# Dynamical quadrupole coupling between electrons and phonons

An atom that moves in an insulating crystal changes the charge density around it. The first moment of this change is a dipole and gives the polar (Fröhlich) coupling. The second moment is a quadrupole. This tutorial derives the coupling that the quadrupole produces, shows that for optical phonons it stays finite but can depend on direction as the phonon wave vector $\mathbf q$ goes to zero, and turns it into an equivalent optical deformation potential. The worked cases are the diamond structure and a non-polar oxygen mode of tetragonal PbTiO$_3$.

## 1. Premises and conventions

SI units are used, $e>0$ is the elementary charge, and the electron has charge $-e$. Greek indices $\alpha,\beta,\gamma$ denote Cartesian components and are summed when repeated. The crystal has $N$ cells of volume $\Omega$, so its volume is $V=N\Omega$. Atom $\kappa$ in cell $l$ sits at $\mathbf R_l+\boldsymbol\tau_\kappa$ and has mass $M_\kappa$.

The premises are:

1. The crystal is an insulator without free-carrier screening, and its electrons follow the atoms adiabatically.
2. The response is linear in the displacements.
3. When one atom moves at zero macroscopic electric field, the induced charge density is localized well enough for its moments through third order to exist.
4. The carrier stays in one band, and the matrix element of $e^{i\mathbf q\cdot\mathbf r}$ between its states $\mathbf k$ and $\mathbf k+\mathbf q$ is set to 1.
5. The carrier feels the macroscopic potential. Short-range potentials are a separate contribution to the amplitude and are not part of the result.

The displacement operator is

$$u_{l\kappa\alpha}=\sum_{\mathbf q\nu}\sqrt{\frac{\hbar}{2NM_\kappa\omega_{\mathbf q\nu}}}\;e_{\kappa\alpha}^{\nu}(\mathbf q)\,e^{i\mathbf q\cdot(\mathbf R_l+\boldsymbol\tau_\kappa)}\left(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}\right),$$

with $\sum_\kappa|\mathbf e_\kappa|^2=1$ for each branch $\nu$. The phase contains the atomic position $\boldsymbol\tau_\kappa$. Moments are accordingly taken about the moving atom.

## 2. From moments to charge density

Let a displacement $u_\alpha$ of atom $\kappa$ induce the charge density $u_\alpha f_{\kappa\alpha}(\mathbf r)$, with $\mathbf r$ measured from that atom. Moving an atom creates no net charge, so $\int f_{\kappa\alpha}\,d^3r=0$. The next two moments define the Born charge $Z$ and the dynamical quadrupole $Q$:

$$\int f_{\kappa\alpha}\,r_\beta\,d^3r=e\,Z_{\kappa,\beta\alpha},\qquad \int f_{\kappa\alpha}\,r_\beta r_\gamma\,d^3r=e\,Q_{\kappa\alpha}^{\beta\gamma}.$$

Here $Z$ is a pure number, $Q$ is a length, and $Q_{\kappa\alpha}^{\beta\gamma}$ is symmetric in $\beta$ and $\gamma$. Expanding $e^{-i\mathbf q\cdot\mathbf r}=1-i\mathbf q\cdot\mathbf r-\tfrac12(\mathbf q\cdot\mathbf r)^2+\dots$ gives

$$\int f_{\kappa\alpha}e^{-i\mathbf q\cdot\mathbf r}d^3r=e\left[-iq_\beta Z_{\kappa,\beta\alpha}-\tfrac12 q_\beta q_\gamma Q_{\kappa\alpha}^{\beta\gamma}\right]+O(q^3).$$

Now let all atoms move in a wave, with amplitude $A_\kappa e_{\kappa\alpha}$ and $A_\kappa=\sqrt{\hbar/(2NM_\kappa\omega)}$. In the Fourier integral over the crystal, the phase $e^{i\mathbf q\cdot(\mathbf R_l+\boldsymbol\tau_\kappa)}$ of each displacement cancels the phase from shifting $f$ to its atom. All $N$ cells add equally. Division by $V=N\Omega$ gives the component of the charge density at $\mathbf q$:

$$\rho_{\mathbf q}=\frac{e}{\Omega}\sum_\kappa A_\kappa\left[-iq_\beta Z_{\kappa,\beta\alpha}-\tfrac12q_\beta q_\gamma Q_{\kappa\alpha}^{\beta\gamma}\right]e_{\kappa\alpha}+O(q^3).$$

## 3. From charge to coupling

The charge $\rho_{\mathbf q}$ was defined at zero macroscopic field. The macroscopic field that it creates polarizes the electrons, which is described by the tensor $\boldsymbol\varepsilon_\infty$. Gauss's law $\nabla\cdot(\varepsilon_0\boldsymbol\varepsilon_\infty\mathbf E)=\rho$ with $\mathbf E=-\nabla\phi$ and $\phi=\phi_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$ becomes

$$\phi_{\mathbf q}=\frac{\rho_{\mathbf q}}{\varepsilon_0\,\mathbf q\cdot\boldsymbol\varepsilon_\infty\cdot\mathbf q}.$$

The static electronic response is symmetric under exchange of its two positions, so its macroscopic part is even in $\mathbf q$. The first correction to the denominator is therefore of relative order $q^2$. It changes a dipole potential of order $1/q$ by a term of order $q$, which does not compete with a finite term.

The carrier energy is $-e\phi$. With premise 4 the coupling is $g_\nu(\mathbf q)=-e\phi_{\mathbf q}$, or

$$g_\nu(\mathbf q)=\frac{e^2}{\varepsilon_0\Omega}\sum_\kappa\sqrt{\frac{\hbar}{2NM_\kappa\omega_{\mathbf q\nu}}}\;\frac{iq_\beta Z_{\kappa,\beta\alpha}e_{\kappa\alpha}+\tfrac12q_\beta q_\gamma Q_{\kappa\alpha}^{\beta\gamma}e_{\kappa\alpha}}{\mathbf q\cdot\boldsymbol\varepsilon_\infty\cdot\mathbf q}+O(q),$$

where the order $O(q)$ refers to a branch whose frequency stays finite as $q\to0$.

The second term is the **quadrupole coupling** $g^Q$. Its numerator and denominator are both quadratic in $\mathbf q$. For an optical branch, the length of $\mathbf q$ cancels and the direction $\hat{\mathbf q}=\mathbf q/q$ remains. The limit $q\to0$ is finite along each direction, and it can differ from one direction to another.

One bookkeeping point matters in crystals with $Z\neq0$. If the polarization vector changes with $\mathbf q$ by an admixture of polar displacement of order $q$, the dipole term converts that admixture into a finite contribution, because $q\times1/q=1$. This contribution belongs to the first term of $g_\nu$, not to $g^Q$.

## 4. Diamond structure

**Shape of the tensor.** Each site has the point group $T_d$, which contains twofold rotations about $x$, $y$ and $z$. Under such a rotation, each component of $Q_\alpha^{\beta\gamma}$ is multiplied by the signs of its three indices:

- A component with one index repeated, such as $Q_z^{xx}$ or $Q_x^{xz}$, has the sign of the index that occurs an odd number of times. Some twofold rotation reverses that sign, so the component vanishes.
- A component with all three indices equal vanishes for the same reason.
- A component with three different indices is unchanged, because the product of the three signs is $+1$.

The threefold rotation about $[111]$ permutes $x,y,z$ cyclically and makes the remaining components equal. Thus $Q_x^{yz}=Q_y^{zx}=Q_z^{xy}=Q$ on the first atom, with the symmetric partners. The two atoms of the cell are exchanged by inversion. A tensor with three indices changes sign under inversion, so the second atom has $-Q$.

**No dipole term.** The Born charge has two indices and is even under inversion, so both atoms have the same $Z$. The acoustic sum rule for an insulator, $\sum_\kappa Z_\kappa=0$, then makes both zero.

**Optical modes.** The masses are equal. At $q\to0$ the three optical modes have $\mathbf e_1=\mathbf n/\sqrt2$ and $\mathbf e_2=-\mathbf n/\sqrt2$, where $\mathbf n$ runs over three orthonormal vectors. The opposite signs of $\mathbf e$ and $Q$ make the two atomic contributions add. In the contraction, the pair $yz$ and $zy$ cancels the factor $\tfrac12$. With the scalar $\varepsilon_\infty$ of a cubic crystal,

$$g^Q_{\mathbf n}=C\sqrt{\frac{\hbar}{2NM\omega}}\;\sqrt2\,Q\,\frac{n_xq_yq_z+n_yq_zq_x+n_zq_xq_y}{q^2},\qquad C=\frac{e^2}{\varepsilon_0\varepsilon_\infty\Omega}.$$

For acoustic modes $\mathbf e_1-\mathbf e_2$ is of order $q$. The quadrupole contributions then cancel in leading order. The factor $1/\sqrt\omega\propto q^{-1/2}$ leaves a coupling of order $q^{1/2}$, which vanishes at $q\to0$.

**Sum and average.** The fraction is $\mathbf n\cdot\mathbf v$ with $\mathbf v=(\hat q_y\hat q_z,\hat q_z\hat q_x,\hat q_x\hat q_y)$. Summing its square over three orthonormal $\mathbf n$ gives $|\mathbf v|^2$. The average of $\hat q_x^2\hat q_y^2$ over the sphere is $1/15$, and the three terms of $|\mathbf v|^2$ have equal averages. Hence

$$\left\langle\sum_{\mathbf n}\left[Q\,\mathbf n\cdot\mathbf v\right]^2\right\rangle=\frac{Q^2}{5},\qquad \left\langle\sum_{\mathbf n}|g^Q_{\mathbf n}|^2\right\rangle=C^2\frac{\hbar}{2NM\omega}\,\frac{2Q^2}{5}.$$

## 5. Equivalent optical deformation potential

Let $M_s$ be the total mass of the moving atoms in a cell. An optical deformation potential $D$, an energy per length, is defined here by

$$|g|^2=\frac{\hbar D^2}{2NM_s\omega}.$$

In the diamond structure $M_s=2M$. Equating this with the average just found gives $D^2/4=C^2Q^2/5$, and therefore

$$D_Q=\frac{2}{\sqrt5}\,\frac{e^2|Q|}{\varepsilon_0\varepsilon_\infty\Omega}.$$

It remains to show that the averaged square gives the scattering rate averaged over an energy shell. Take an isotropic parabolic band of mass $m$, a phonon energy $\hbar\omega$ independent of $\mathbf q$, and use the limiting form of $g^Q$ for all wave vectors in the transition. Fermi's golden rule gives the out-scattering rate of an electron of energy $E$ in state $\mathbf k$:

$$\frac1{\tau_{\mathbf k}}=\frac{2\pi}{\hbar}\sum_{\mathbf k'}\sum_\nu|g^Q_\nu(\mathbf k'-\mathbf k)|^2\left[n\,\delta(E'-E-\hbar\omega)+(n+1)\,\delta(E'-E+\hbar\omega)\right].$$

Here $n=1/(e^{\hbar\omega/k_BT}-1)$ is the phonon occupation, and the final states are empty.

Now average over all directions of $\mathbf k$ at fixed $E$. Rotate $\mathbf k$ and $\mathbf k'$ together, keeping their lengths and the angle between them. The band energies do not change, while $\mathbf q=\mathbf k'-\mathbf k$ turns through all directions uniformly. The squared coupling is thereby replaced by its average over the sphere. This holds separately for each scattering angle, so the averaged probability is independent of that angle, as for a constant deformation potential.

The remaining sum over final states is $V$ times the density of states per spin,

$$\mathcal N(E)=\frac{(2m)^{3/2}\sqrt E}{4\pi^2\hbar^3}\quad(E>0),\qquad \mathcal N(E)=0\quad(E<0).$$

With $V/N=\Omega$ the rate averaged over the energy shell is

$$\frac1{\tau(E)}=\frac{\pi D^2\Omega}{M_s\omega}\left[n\,\mathcal N(E+\hbar\omega)+(n+1)\,\mathcal N(E-\hbar\omega)\right].$$

This is the rate of an optical deformation potential of strength $D$. If a short-range coupling is also present, its amplitude must be added to $g^Q$ before squaring. The formula with $D=D_Q$ describes the quadrupole contribution alone.

## 6. A non-polar mode of tetragonal PbTiO$_3$

**The mode.** The tetragonal perovskite cell is modelled with point group $C_{4v}$ and the polar axis $c$ along $z$. Pb, Ti and the apical oxygen lie on fourfold axes. The two equatorial oxygens lie at in-plane positions $(\tfrac12,0)$ and $(0,\tfrac12)$, in units of $a$, and at equal height.

Consider the $B_1$ symmetry: the pattern changes sign under a quarter turn about $z$ and is unchanged by a half turn. This fixes the displacements completely at $q=0$:

- An in-plane displacement of any atom changes sign under the half turn, so it is excluded.
- A $z$ displacement of an atom on a fourfold axis is unchanged by the quarter turn, so it is excluded.
- The equatorial oxygens are exchanged by the quarter turn. They must move oppositely along $z$.

Therefore $e_{1z}=1/\sqrt2$, $e_{2z}=-1/\sqrt2$, and all other components vanish.

**Its dipole and quadrupole.** Each equatorial site has mirror planes normal to $x$ and $y$. For motion along $z$, these leave only a $z$ dipole. The dipoles of the two atoms are equal per unit displacement and cancel in this mode. The same mirrors leave the diagonal quadrupole components. On the first atom call them $Q_z^{xx}=Q_a$, $Q_z^{yy}=Q_b$ and $Q_z^{zz}=Q_c$. The quarter turn exchanges $x$ and $y$, so the second atom has $Q_b$, $Q_a$ and $Q_c$. The numerator of the quadrupole term becomes

$$\frac12\,\frac{1}{\sqrt2}\left[(Q_a-Q_b)q_x^2+(Q_b-Q_a)q_y^2\right]=\frac{\Delta Q}{2\sqrt2}\,(q_x^2-q_y^2),\qquad\Delta Q=Q_a-Q_b.$$

Two model premises complete the case. The dielectric tensor is replaced by its scalar mean $\varepsilon_\infty$, and the displacement pattern is held in its $q=0$ form. The second premise leaves out the dipole contribution from polar admixtures described in Section 3. With the oxygen mass $M_O$,

$$g^Q_{B_1}=C\sqrt{\frac{\hbar}{2NM_O\omega}}\;\frac{\Delta Q}{2\sqrt2}\,(\hat q_x^2-\hat q_y^2).$$

The coupling has opposite signs along $[100]$ and $[010]$ and vanishes along $[001]$, however small $q$ is. Since $\langle\hat q_x^4\rangle=1/5$ and $\langle\hat q_x^2\hat q_y^2\rangle=1/15$, the average of $(\hat q_x^2-\hat q_y^2)^2$ is $2/5-2/15=4/15$. The moving mass is $M_s=2M_O$. The definition of $D$ then requires

$$\frac{D^2}{4}=\frac{C^2}{2}\,\frac{\Delta Q^2}{8}\,\frac{4}{15},\qquad\text{so}\qquad D_{B_1}=\frac{e^2|\Delta Q|}{\sqrt{15}\,\varepsilon_0\varepsilon_\infty\Omega}.$$

**Numbers.** The inputs are:

| Quantity | Value | Origin |
|---|---|---|
| $a$ | 3.904 Å | compiled value at 300 K, Wikipedia |
| $c$ | 4.152 Å | compiled value at 300 K, Wikipedia |
| mean $\varepsilon_\infty$ | 6.25 | compiled value, Jiangang He 2017 |
| $M_O$ | 15.999 amu | given |
| $\Delta Q$ | 2 Å | assumed |
| $\hbar\omega$ | 35 meV | assumed |
| $m$ | 0.5 free-electron masses | assumed, isotropic band |
| $T$ | 300 K | given |
| $E$ | 25 meV | given, from the band edge |

The cell volume is $\Omega=a^2c=$ 63.3 Å$^3$, and $C=$ 0.458 eV/Å$^2$. The oxygen amplitude factor $\sqrt{\hbar/(2M_O\omega)}$ is 0.0611 Å. Along $[100]$ the coupling is

$$\sqrt N\,|g^Q_{B_1}|=C\sqrt{\frac{\hbar}{2M_O\omega}}\,\frac{|\Delta Q|}{2\sqrt2},$$

which equals 19.8 meV. Its root-mean-square value over all directions is smaller by the factor $\sqrt{4/15}$ and equals 10.2 meV.

The coupling passes through zero midway between the azimuths of $[100]$ and $[010]$ and changes sign there, both for $\hat{\mathbf q}$ in the $xy$ plane and, with half the amplitude, for $\hat{\mathbf q}$ tilted halfway towards the $z$ axis. The curves show the limit $q\to0$ of $\sqrt N\,g^Q_{B_1}$ as $\hat{\mathbf q}$ turns about $z$, with $\Delta Q=$ 2 Å, $\hbar\omega=$ 35 meV and $\varepsilon_\infty=$ 6.25 held fixed.

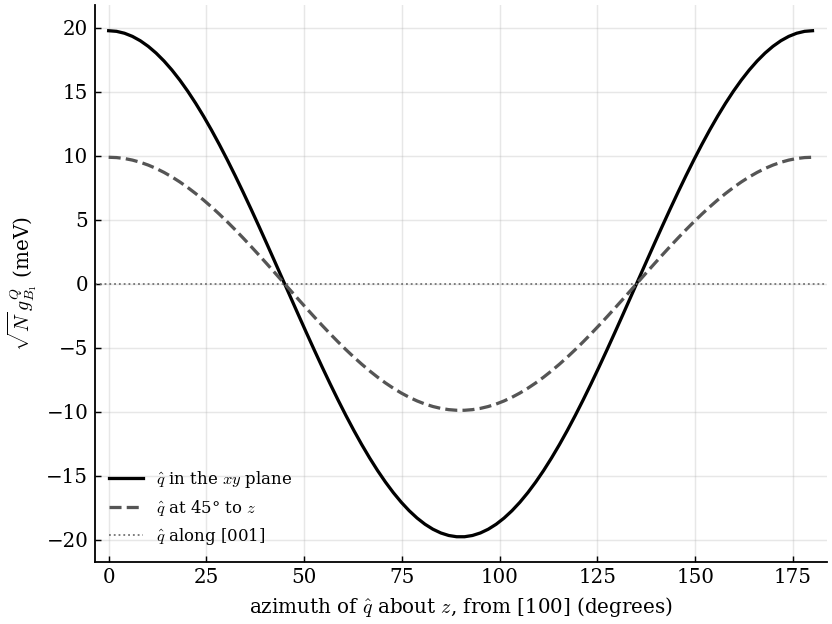

The equivalent deformation potential is $D_{B_1}=$ 2.36 × 10⁷ eV/cm. The electron energy is below $\hbar\omega$, so emission is forbidden and the absorption term remains. With $n=$ 0.348, the shell-averaged quadrupole scattering rate of this model is 6.46 × 10⁹ s$^{-1}$, whose inverse is 155 ps.